# Appendix: Type-inversion fluence of an n-type silicon sensor with donor removal

**Conventions.** The effective doping $N_{\rm eff}=N_D-N_A$ is the density of ionised donors minus that of ionised acceptors in the depleted layer. It is positive for an n-type layer, and type inversion means its change of sign. The fluence $\Phi\ge 0$ is the 1 MeV neutron-equivalent fluence, in particles per area. The removal coefficient $c>0$ has the dimension of an area. The introduction coefficient $g$ is a density per fluence, hence an inverse length. Both coefficients are constants that refer to one fixed annealing state. $W$ denotes the principal branch of the Lambert function, and $\ln$ is the natural logarithm.

## Problem 1. The effective doping as a function of fluence

A layer starts with the donor density $N_0>0$ and without acceptors. In each fluence step $d\Phi$ a fraction $c\,d\Phi$ of the remaining donors is deactivated, and acceptors of density $g\,d\Phi$ are added. All remaining donors and all added acceptors are ionised. Find $N_{\rm eff}(\Phi)$.

### Solution

The premises give two independent rate equations,

$$\frac{dN_D}{d\Phi}=-c\,N_D,\qquad \frac{dN_A}{d\Phi}=g .$$

Separating the variables in the first and integrating from the initial state gives

$$\int_{N_0}^{N_D}\frac{du}{u}=\ln\frac{N_D}{N_0}=-c\,\Phi ,$$

so $N_D=N_0e^{-c\Phi}$. The second equation gives $N_A=g\Phi$. The difference is

$$N_{\rm eff}(\Phi)=N_0e^{-c\Phi}-g\,\Phi. \tag{A1}$$

Two processes therefore lower the effective doping when $g>0$: the loss of donors and the gain of acceptors. The initial slope is $-(cN_0+g)$, the sum of the two initial rates.

## Problem 2. Existence and number of sign changes

For which signs of $g$ does (A1) change sign at a positive fluence, and how many times?

### Solution

Take $g>0$ first. The derivative

$$\frac{dN_{\rm eff}}{d\Phi}=-cN_0e^{-c\Phi}-g$$

is negative at every fluence, so $N_{\rm eff}$ decreases strictly. At $\Phi=0$ it equals $N_0>0$. At $\Phi=N_0/g$ it equals $N_0(e^{-cN_0/g}-1)<0$. By continuity there is a zero between these two fluences, and by strict monotonicity there is one zero. Hence

$$0<\Phi_{\rm inv}<\frac{N_0}{g}. \tag{A2}$$

The upper end of this interval is the inversion fluence that the acceptors would produce if no donor were removed.

Now take $g\le 0$, which describes a layer in which irradiation adds donors on balance, or adds no net charge. Then $-g\Phi\ge 0$ and $N_0e^{-c\Phi}>0$, so $N_{\rm eff}>0$ at every finite fluence. Donor removal alone cannot invert the layer, since an exponential decay leaves a positive remainder. Type inversion in this model thus requires net acceptor introduction, $g>0$, which is the premise from here on.

## Problem 3. The inversion fluence in closed form

Solve $N_{\rm eff}(\Phi_{\rm inv})=0$ for $\Phi_{\rm inv}$. Find also the slope of $N_{\rm eff}$ at inversion and the shares of the two processes in cancelling the initial doping.

### Solution

Define the dimensionless fluence and the removal parameter

$$y=c\,\Phi,\qquad x=\frac{cN_0}{g}. \tag{A3}$$

The parameter $x$ is the ratio of the initial donor-removal rate $cN_0$ to the acceptor-introduction rate $g$. Dividing (A1) by $N_0$ gives

$$\frac{N_{\rm eff}}{N_0}=e^{-y}-\frac{y}{x}. \tag{A4}$$

At the zero, $xe^{-y}=y$. Multiplication by $e^{y}$ brings the unknown to one side:

$$y\,e^{y}=x .$$

The Lambert function is defined by $W(x)e^{W(x)}=x$. For $y\ge 0$ the function $ye^y$ has the derivative $(1+y)e^y>0$ and rises from zero without bound. For $x>0$ there is therefore one positive solution, which the principal branch supplies. With $y=c\Phi_{\rm inv}$,

$$\boxed{\;\Phi_{\rm inv}=\frac{1}{c}\,W\!\left(\frac{cN_0}{g}\right)\;} \tag{A5}$$

For the slope, use $N_0e^{-c\Phi_{\rm inv}}=g\Phi_{\rm inv}$ in the derivative of (A1):

$$\left.\frac{dN_{\rm eff}}{d\Phi}\right|_{\rm inv}=-g\,(c\Phi_{\rm inv}+1)=-g\,[1+W(x)] .$$

At inversion the surviving donor fraction is

$$e^{-W(x)}=\frac{W(x)}{x}.$$

The acceptors compensate this fraction of the initial doping. The remaining fraction $1-W(x)/x$ has been cancelled by donor removal.

## Problem 4. Weak removal and bounds at any strength

(a) Show that, to first order in the removal parameter, (A5) agrees with

$$\Phi_{\rm w}=\frac{N_0}{g+cN_0}. \tag{A6}$$

(b) Find the leading difference between (A5) and (A6).

(c) Enclose $\Phi_{\rm inv}$ between elementary functions for every $x>0$.

### Solution

**(a)** Insert the trial polynomial

$$Q(x)=x-x^2+\tfrac32x^3$$

into $Qe^Q$. The coefficient of $x^2$ is $-1+1=0$, and that of $x^3$ is $\tfrac32-2+\tfrac12=0$. The first remaining term is of fourth order:

$$Q\,e^{Q}=x+\tfrac83x^4+\dots$$

The polynomial is positive for $x>0$, because $1-x+\tfrac32x^2$ has a negative discriminant. For non-negative arguments the derivative of $ye^y$ is at least 1. The distance between $W$ and $Q$ is therefore at most the distance between $We^W=x$ and $Qe^Q$, which is of order $x^4$. Hence

$$W(x)=x-x^2+\tfrac32x^3+O(x^4).$$

Since $1/c=N_0/(gx)$, the inversion fluence is

$$\Phi_{\rm inv}=\frac{N_0}{g}\left(1-x+\tfrac32x^2+O(x^3)\right). \tag{A7}$$

The approximate form has the expansion

$$\Phi_{\rm w}=\frac{N_0}{g}\,\frac{1}{1+x}=\frac{N_0}{g}\left(1-x+x^2+O(x^3)\right).$$

The two agree through first order in $x$. Both tend to $N_0/g$ when $c\to0$ at fixed $N_0$ and $g$.

**(b)** Subtraction gives

$$\Phi_{\rm inv}-\Phi_{\rm w}=\frac{N_0}{g}\left(\frac{x^2}{2}+O(x^3)\right).$$

The relative difference thus begins with $x^2/2$. Weak removal means $x\ll1$, that is, $cN_0\ll g$. A small value of $c$ by itself does not define this limit, because the donor density enters as well.

**(c)** For $y>0$, $e^{-y}>1-y$. At the zero of (A4) this gives $y/x>1-y$, or $y>x/(1+x)$. The form (A6) is therefore a lower bound.

For an upper bound set $h(x)=(1+x)\ln(1+x)-x$. It satisfies $h(0)=0$ and $h'(x)=\ln(1+x)>0$ for $x>0$, so $h(x)>0$. With $y_1=\ln(1+x)$ this reads $y_1e^{y_1}>x$. As $ye^y$ increases, $y_1>W(x)$. Together,

$$\frac{N_0}{g+cN_0}<\Phi_{\rm inv}<\frac1c\ln\!\left(1+\frac{cN_0}{g}\right). \tag{A8}$$

The upper bound grows logarithmically with $N_0$ when $x\gg1$, so in that regime a proportional increase of the doping cannot produce a proportional increase of the inversion fluence.

## Problem 5. Sensitivity and choice of the initial doping

(a) Find the relative change of $\Phi_{\rm inv}$ caused by small relative changes of $N_0$, $g$ and $c$.

(b) Find the initial doping that places inversion at a chosen fluence $\Phi_t$. By what factor must $N_0$ grow to raise $\Phi_{\rm inv}$ by a factor $m$?

### Solution

**(a)** The logarithm of $We^W=x$ is $\ln W+W=\ln x$. Its differential is

$$(1+W)\,d\ln W=d\ln x .$$

Here $d\ln x=d\ln c+d\ln N_0-d\ln g$, while (A5) gives $d\ln\Phi_{\rm inv}=d\ln W-d\ln c$. Combining these relations,

$$d\ln\Phi_{\rm inv}=\frac{d\ln N_0-d\ln g-W\,d\ln c}{1+W}, \qquad W=W(x). \tag{A9}$$

A larger initial doping delays inversion, whereas a larger $g$ or $c$ advances it. The coefficient for $N_0$ lies between 0 and 1, so the relative gain in fluence is smaller than the relative increase in doping. The introduction coefficient matters more than the removal coefficient when $W<1$. Since $W=1$ at $x=e$, this condition is $cN_0/g<e$, where $e$ is the base of the natural logarithm.

**(b)** Setting (A1) to zero at $\Phi_t$ and solving for the initial doping gives

$$N_0=g\,\Phi_t\,e^{c\Phi_t}. \tag{A10}$$

Let the original doping invert at $\Phi_{\rm inv}$, and let the new doping $N_0'$ invert at $m\Phi_{\rm inv}$. The ratio of the two expressions is

$$\frac{N_0'}{N_0}=m\,e^{(m-1)c\Phi_{\rm inv}}=m\,e^{(m-1)W(x)}. \tag{A11}$$

For $m>1$ it exceeds $m$. The excess factor compensates for the additional donors lost between the two inversion fluences.

## Problem 6. Depletion voltage before and after inversion

A plane layer of thickness $d$ and relative permittivity $\varepsilon_r$ has a spatially uniform effective doping. Let $V_d$ be the total potential difference across the layer, built-in part included, at the onset of full depletion.

(a) Express $V_d$ through $N_{\rm eff}$.

(b) After inversion $V_d$ rises again. Find the fluence $\Phi_V$ at which it reaches a limit $V_{\max}$.

### Solution

**(a)** At the onset of full depletion the field vanishes at one face. Let $s$ be the distance from that face. Gauss's law with the uniform space-charge density $qN_{\rm eff}$ gives the field magnitude $q|N_{\rm eff}|s/(\varepsilon_r\varepsilon_0)$. Its integral over the thickness is

$$V_d=\int_0^d\frac{q|N_{\rm eff}|\,s}{\varepsilon_r\varepsilon_0}\,ds=\frac{q|N_{\rm eff}|d^2}{2\varepsilon_r\varepsilon_0}. \tag{A12}$$

Here $q$ is the elementary charge. Inversion exchanges the face at which the field vanishes and leaves the magnitude formula unchanged. With the initial value $V_0=qN_0d^2/(2\varepsilon_r\varepsilon_0)$,

$$V_d(\Phi)=V_0\left|e^{-y}-\frac{y}{x}\right| .$$

Since $N_{\rm eff}$ decreases strictly, $V_d$ falls from $V_0$ to zero at $\Phi_{\rm inv}$ and rises from there without bound.

**(b)** Put $v=V_{\max}/V_0$. On the inverted side the condition is $N_{\rm eff}=-vN_0$, or

$$\frac{y}{x}-e^{-y}=v\quad\Longrightarrow\quad y-vx=x\,e^{-y}.$$

Let $z=y-vx$. Then $z=xe^{-vx}e^{-z}$, and multiplication by $e^z$ gives $ze^z=xe^{-vx}$. The right side is positive, so again the principal branch applies:

$$\Phi_V=\frac1c\left[vx+W\!\left(xe^{-vx}\right)\right],\qquad x=\frac{cN_0}{g}. \tag{A13}$$

For $v=0$ this reduces to (A5). For $v\ge1$ the limit is respected from zero fluence through $\Phi_V$: before inversion $V_d\le V_0\le V_{\max}$, and after inversion $V_d$ rises monotonically to $V_{\max}$.

## Problem 7. From equivalent fluence to proton fluence

Let a proton fluence $\Phi_p$ correspond to the equivalent fluence $\Phi=\kappa\Phi_p$, with a constant hardness factor $\kappa>0$. How do the coefficients and the inversion fluence change when they are expressed per proton?

### Solution

Substitution into (A1) gives

$$N_{\rm eff}=N_0e^{-\kappa c\Phi_p}-\kappa g\,\Phi_p .$$

The coefficients per proton are $c_p=\kappa c$ and $g_p=\kappa g$. Their ratio equals $c/g$, so the removal parameter $x$ is the same on both fluence scales. The inversion fluence in protons per area is

$$\Phi_{p,\rm inv}=\frac{W(c_pN_0/g_p)}{c_p}=\frac{\Phi_{\rm inv}}{\kappa}. \tag{A14}$$

Coefficients and fluence must refer to the same scale. Coefficients per equivalent particle combined with an unconverted proton fluence would shift the predicted inversion by the factor $\kappa$.

## Problem 8. Oxygen-enriched n-type silicon under 24 GeV protons

A model sensor of oxygen-enriched n-type silicon has the initial donor density $N_0=$ 10¹² $\mathrm{cm^{-3}}$ and the thickness $d=$ 0.3 mm. It is irradiated with 24 GeV protons. The assumed coefficients per equivalent fluence are $c=$ 10⁻¹⁴ $\mathrm{cm^2}$ and $g=$ 0.008 $\mathrm{cm^{-1}}$, and the assumed hardness factor is $\kappa=$ 0.6. The positive sign of $g$ is part of the assumption. The total potential difference across the layer may reach $V_{\max}=$ 200 V. The relative permittivity is that of silicon at 300 K, $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute).

(a) Find the inversion fluence on both scales and the shares of the two processes.

(b) Compare the closed form with the weak-removal form, also for the initial densities 10¹¹ and 5 × 10¹² $\mathrm{cm^{-3}}$.

(c) Find the sensitivities of the inversion fluence.

(d) Find the fluence at which full depletion requires $V_{\max}$.

(e) Can a higher initial doping double the inversion fluence within the same voltage limit?

### Solution

**(a)** The removal parameter is $x=cN_0/g=$ 1.25, and $W(x)=$ 0.652. Equation (A5) gives

$\Phi_{\rm inv}=$ 6.52 × 10¹³ $\mathrm{cm^{-2}}$ (equivalent fluence).

Division by $\kappa$ gives

$\Phi_{p,\rm inv}=$ 1.09 × 10¹⁴ $\mathrm{cm^{-2}}$ (proton fluence).

At this point the surviving donor fraction is $W(x)/x=$ 0.521. Acceptors compensate this fraction of the initial doping, and donor removal has cancelled the fraction 0.479.

**(b)** The table lists equivalent fluences in $\mathrm{cm^{-2}}$ for the same assumed $c$ and $g$.

| $N_0$ ($\mathrm{cm^{-3}}$) | $x$ | $\Phi_{\rm inv}$ from (A5) | $N_0/(g+cN_0)$ | $N_0/g$ |
|---|---|---|---|---|
| 10¹¹ | 0.125 | 1.12 × 10¹³ | 1.11 × 10¹³ | 1.25 × 10¹³ |
| 10¹² | 1.25 | 6.52 × 10¹³ | 5.56 × 10¹³ | 1.25 × 10¹⁴ |
| 5 × 10¹² | 6.25 | 1.46 × 10¹⁴ | 8.62 × 10¹³ | 6.25 × 10¹⁴ |

The weak-removal form lies below the closed form by 0.60 %, 15 % and 41 %, from the lowest to the highest density. Its deficit grows with $x$ across the table. Neglecting donor removal altogether gives the last column, which lies above the closed form in agreement with (A2).

Between the first and last rows the initial density rises by the factor 50, while the inversion fluence rises by the factor 13.0. This is the less-than-proportional gain derived in (A9).

The initial donor density $N_0$ is varied in the plot of the closed form (A5), the weak-removal form (A6) and the estimate $N_0/g$ without donor removal, with $c=$ 10⁻¹⁴ $\mathrm{cm^2}$ and $g=$ 0.008 $\mathrm{cm^{-1}}$ held fixed. The three curves merge at low density, where removal is weak. Towards high density they separate: the closed form keeps rising, but more slowly than $N_0/g$, while the weak-removal form levels off below it.

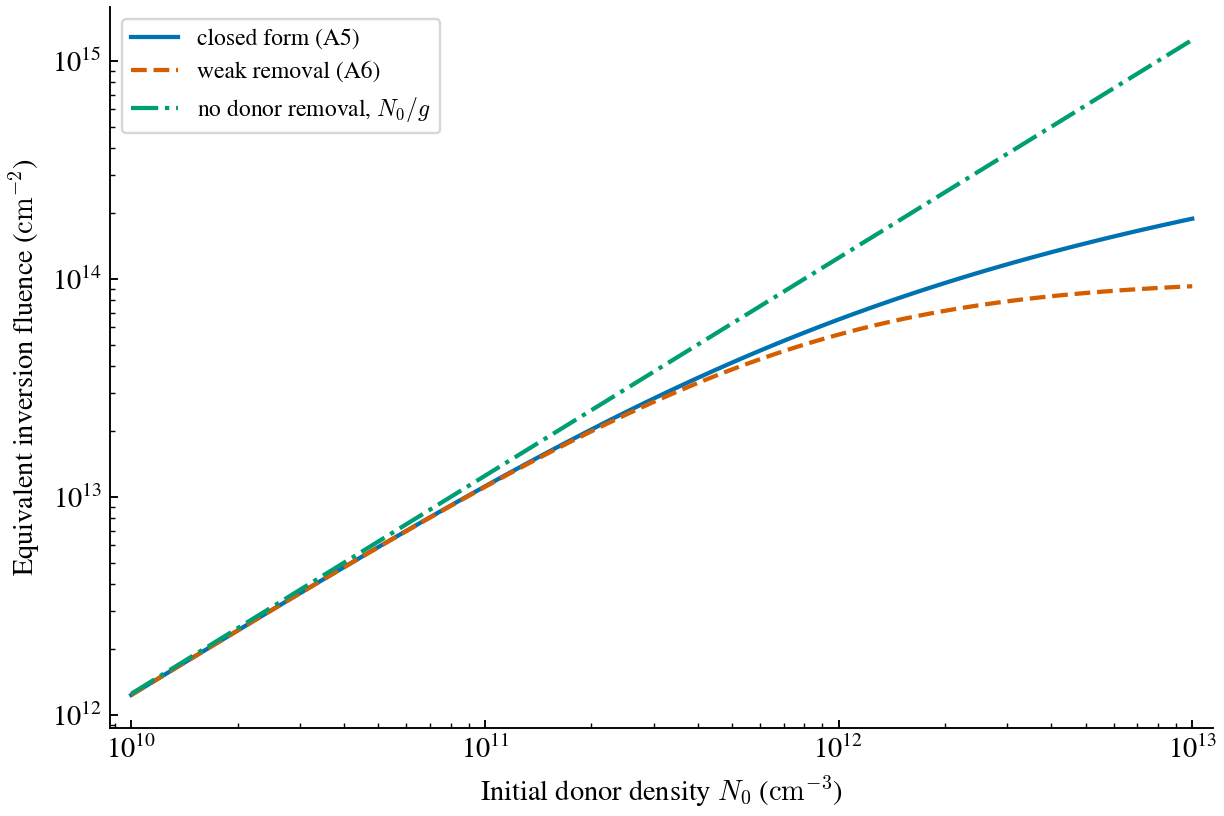

**(c)** For the sensor with $N_0=$ 10¹² $\mathrm{cm^{-3}}$, equation (A9) becomes

$d\ln\Phi_{\rm inv}=$ 0.605 $(d\ln N_0-d\ln g)-$ 0.395 $d\ln c$.

The coefficient for $g$ is larger in magnitude than that for $c$. A small relative error in the assumed introduction coefficient therefore changes the result more than an equal relative error in the assumed removal coefficient.

**(d)** The initial depletion voltage is $V_0=$ 69.6 V, so $v=V_{\max}/V_0=$ 2.87. This exceeds 1, and the limit is respected before inversion. Equation (A13) gives

$\Phi_V=$ 3.63 × 10¹⁴ $\mathrm{cm^{-2}}$ (equivalent fluence),

which corresponds to a proton fluence of 6.04 × 10¹⁴ $\mathrm{cm^{-2}}$. The model sensor can therefore be fully depleted within the limit up to 5.56 times its inversion fluence. Inversion marks the minimum of the depletion voltage in this model, and the voltage limit is reached later.

**(e)** Doubling the inversion fluence requires, by (A11) with $m=2$, the doping factor $2e^{W(x)}=$ 3.84. The new initial density is 3.84 × 10¹² $\mathrm{cm^{-3}}$. Equation (A12) then gives an initial depletion voltage of 267 V, which exceeds $V_{\max}$. Within this limit the unirradiated layer cannot be fully depleted, so the higher doping does not meet the requirement at zero fluence.

The fluences in this problem follow from the assumed $c$, $g$ and $\kappa$ and describe the model sensor. They hold under the premises of uniform effective doping, a fixed annealing state and net acceptor introduction proportional to fluence.